## How does the ceiling on ZrCl₄ removal respond when one condition changes?

The top of my flat zirconium oxide film has been chlorinated to solid ZrCl₄. At 450 K this chloride sublimes into a gas that already contains ZrCl₄ at a partial pressure of 20 Pa. I want to use the Hertz–Knudsen ceiling on the etch rate to predict what happens if I change one condition and leave the others alone:

1. I heat the film and the gas by 10 K.
2. I double the partial pressure of ZrCl₄.
3. I add 100 Pa of argon.
4. The product leaves as molecules with two zirconium atoms instead of one.
5. The condensation coefficient falls to half.

In which direction does the rate move, and by what factor? Does it matter whether the ZrCl₄ pressure is held by a feed or results from pumping?

---

## Answer

It does matter. With a feed that holds the ZrCl₄ pressure, heating raises the rate by more than the equilibrium pressure rises. With a pump and no feed, it raises the rate by less. The derivation shows why.

### The ceiling and its premises

Let $p$ be the partial pressure of the product at the surface, $p_{\rm eq}$ its equilibrium pressure over the solid product, and $m$ its molecular mass. Each molecule carries $q$ metal atoms, so $q=1$ for ZrCl₄. The volume of the original oxide per metal atom is $\Omega$. The condensation coefficient $\alpha\le 1$ is the fraction of arriving product molecules that condense on the chloride; the rest are reflected.

The vapour is ideal, and film and gas share the temperature $T$. With number density $n=p/(kT)$ and a Maxwell distribution, the flux onto the surface is

$$
\int_0^\infty n\,v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv=\frac{p}{\sqrt{2\pi mkT}} .
$$

A fraction $\alpha$ of it condenses. At $p=p_{\rm eq}$ emission balances condensation, so the surface emits $\alpha p_{\rm eq}/\sqrt{2\pi mkT}$. I take emission and $\alpha$ to be independent of $p$ at fixed $T$. The difference between emission and condensation is then the net molecular flux, and multiplication by $q\Omega$ turns it into a thickness of original oxide per unit time:

$$
r=\frac{q\,\Omega\,\alpha\,(p_{\rm eq}-p)}{\sqrt{2\pi mkT}},\qquad p<p_{\rm eq}.
$$

Here "thickness removed" means the thickness of oxide that once held the departed zirconium. The oxygen has left during chlorination.

This $r$ belongs to a surface fully covered by chloride. If chloride covers a fraction $\theta$ and the bare part emits no product, the net flux is at most $\theta$ times as large. That makes $r$ a ceiling. In what follows the chloride film is thick enough to keep the surface covered.

### The starting point

The model uses these parameters:

- assumed equilibrium pressure $p_{\rm eq}$ = 100 Pa at 450 K
- assumed condensation coefficient $\alpha$ = 0.1
- assumed oxide volume per zirconium atom $\Omega$ = 0.035 nm³
- assumed sublimation enthalpy $h_s$ = 1.1 eV per molecule, constant over the heating step
- molecular mass $m$ = 233 amu

They give $r$ = 2280 nm/s. With $\alpha=1$ and $p=0$, the largest value the formula allows at this temperature, the model gives 2.85 × 10⁴ nm/s.

The five changes below are measured as factors relative to the first of these rates. Both $\Omega$ and the starting value of $\alpha$ cancel from the factors. In changes 1 to 4 the partial pressure $p$ is set from outside, by a feed.

### Change 1: heating, with the ZrCl₄ pressure held

**Reasoning.** Heating raises $p_{\rm eq}$ by some factor $F>1$. The opposing pressure $p$ stays put, so the difference grows by more than $F$:

$$
\frac{Fp_{\rm eq}-p}{p_{\rm eq}-p}-F=\frac{(F-1)\,p}{p_{\rm eq}-p}>0 .
$$

The factor $1/\sqrt T$ pulls the other way. The sign and size of the combined effect follow from the logarithmic slope. For an ideal vapour whose molecular volume far exceeds that of the solid, the Clausius–Clapeyron relation reads $d\ln p_{\rm eq}/dT=h_s/(kT^2)$. Hence

$$
\frac{d\ln r}{d\ln T}=\frac{h_s}{kT}\,\frac{p_{\rm eq}}{p_{\rm eq}-p}-\frac12 .
$$

**Calculation.** The slope is 35.0, positive, which corresponds to an initial rise of 7.8 % per kelvin. For the full step to $T'$ = 460 K, integration gives

$$
F=\exp\!\left[\frac{h_s}{k}\left(\frac1T-\frac1{T'}\right)\right].
$$

Its value is 1.85, so the equilibrium pressure becomes 185 Pa. The rate changes by

$$
\frac{r'}{r}=\frac{Fp_{\rm eq}-p}{p_{\rm eq}-p}\sqrt{\frac{T}{T'}} ,
$$

which is 2.04. This exceeds $F$: the gain from the fixed opposing pressure outweighs the loss from $1/\sqrt T$.

### Change 2: twice the ZrCl₄ pressure

**Reasoning.** More molecules return to the film, so the net rate falls. Doubling $p$ subtracts a further $p$ from $p_{\rm eq}-p$, which costs the fraction $p/(p_{\rm eq}-p)$ of the starting rate.

**Calculation.** The factor is

$$
\frac{r'}{r}=\frac{p_{\rm eq}-2p}{p_{\rm eq}-p},
$$

or 0.750. At $p=p_{\rm eq}$ the net flux vanishes. Above that pressure ZrCl₄ condenses. The formula for $r$ must then not be read as a negative etch rate, since condensing chloride does not rebuild oxide.

### Change 3: added argon

**Reasoning.** Argon adds to the total pressure but supplies no ZrCl₄ molecules. The returning flux contains the partial pressure of ZrCl₄, not the total pressure. Let the gas be an ideal mixture, stirred well enough that $p$ at the surface stays the same, and let $p_{\rm eq}$ be unaffected by the total pressure. Under these premises the ceiling does not move.

**Calculation.** The factor is 1. Inserting the total pressure for $p$ would give −0.250, a false prediction of condensation, because the sum of the two partial pressures exceeds $p_{\rm eq}$.

### Change 4: two zirconium atoms per molecule

**Reasoning.** Consider a hypothetical product Zr₂Cl₈ with the same $p_{\rm eq}$, $p$ and $\alpha$. Each departing molecule removes twice as much zirconium, which pushes the rate up. Its mass is also doubled, which lowers the molecular flux at a given pressure by $\sqrt2$. The first effect wins.

**Calculation.** With $q\to2$ and $m\to2m$,

$$
\frac{r'}{r}=\frac{2}{\sqrt2}=\sqrt2 ,
$$

or 1.41. The gain is smaller than the doubling that a count of zirconium atoms per molecule would suggest.

### Change 5: half the condensation coefficient

**Reasoning with a feed.** If $p$ is held, $r$ is proportional to $\alpha$. The coefficient scales emission and condensation alike, so the rate falls to exactly 1/2.

**Reasoning with a pump.** Now let there be no feed. All ZrCl₄ in the gas comes from the film, and the pump takes it away. When the film emits less, $p$ drops, and the larger difference $p_{\rm eq}-p$ recovers part of the loss. The rate must fall, but to more than 1/2.

**Calculation.** Let the film have area $A$, and let the pump remove a volume $S$ of well-mixed gas per unit time, measured at the gas temperature $T$. No ZrCl₄ condenses elsewhere. In the steady state

$$
\frac{A\,\alpha\,(p_{\rm eq}-p)}{\sqrt{2\pi mkT}}=\frac{pS}{kT}.
$$

With the abbreviations

$$
w=\sqrt{\frac{kT}{2\pi m}},\qquad G=\frac{\alpha A w}{S},
$$

the balance becomes $G(p_{\rm eq}-p)=p$. Therefore

$$
p=\frac{G}{1+G}\,p_{\rm eq},\qquad
r=\frac{\Omega\,\alpha\,p_{\rm eq}}{(1+G)\sqrt{2\pi mkT}} .
$$

To compare the two modes of operation, I choose the pump so that it produces the same starting pressure of 20 Pa. This fixes $G=p/(p_{\rm eq}-p)$ at 0.250, which requires $S/A$ = 20.2 m/s. Halving $\alpha$ halves $G$, so

$$
\frac{r'}{r}=\frac12\,\frac{1+G}{1+G/2}=\frac{1+G}{2+G}.
$$

The factor is 0.556. The partial pressure settles at 11.1 Pa, below its starting value, as the reasoning required.

For a growing film area at fixed $S$, the volume removed per unit time tends to

$$
rA\;\to\;\frac{\Omega\,p_{\rm eq}S}{kT}.
$$

In this limit $\alpha$ drops out: the gas approaches saturation, and the pump sets the removal.

### Heating again, now with the pump

**Reasoning.** When the film gets hotter, it also fills the gas with more ZrCl₄. The opposing pressure no longer stays behind, so the extra gain of change 1 disappears.

**Calculation.** At fixed $\alpha$, $A$ and $S$, $G$ grows as $\sqrt T$. The rate changes by

$$
\frac{r'}{r}=F\sqrt{\frac{T}{T'}}\;\frac{1+G}{1+G\sqrt{T'/T}} .
$$

Both factors after $F$ are below 1 for $T'>T$, so the response is smaller than $F$. Its value is 1.83, and the ZrCl₄ pressure rises to 37.4 Pa.

The plot below shows the rate factor for heating from 450 K by 10 K against the starting ZrCl₄ pressure, with $h_s$ = 1.1 eV and an initial $p_{\rm eq}$ of 100 Pa; for each starting pressure, the pump is chosen to produce it and $S$ is then held. Without opposing pressure the two modes respond alike. As the starting pressure rises, the factor with a feed climbs ever more steeply, while the factor with a pump hardly changes.

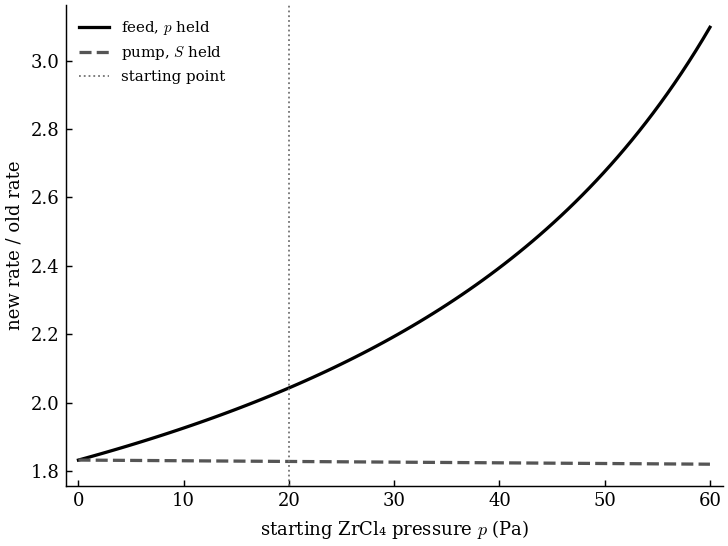

### Summary

| Change | What sets the ZrCl₄ pressure | New rate / old rate |
|---|---|---|
| Heating by 10 K | feed, $p$ held | 2.04 |
| Heating by 10 K | pump, $S$ held | 1.83 |
| ZrCl₄ pressure doubled | feed | 0.750 |
| Argon added | feed, $p$ held | 1 |
| Two Zr per molecule | feed, $p$ held | 1.41 |
| $\alpha$ halved | feed, $p$ held | 1/2 |
| $\alpha$ halved | pump, $S$ held | 0.556 |

The factors are those of the model with its assumed $p_{\rm eq}$ and $h_s$. The difference between feed and pump has one cause: a feed keeps the returning flux independent of the film, whereas with a pump alone the film supplies the flux that opposes its own removal.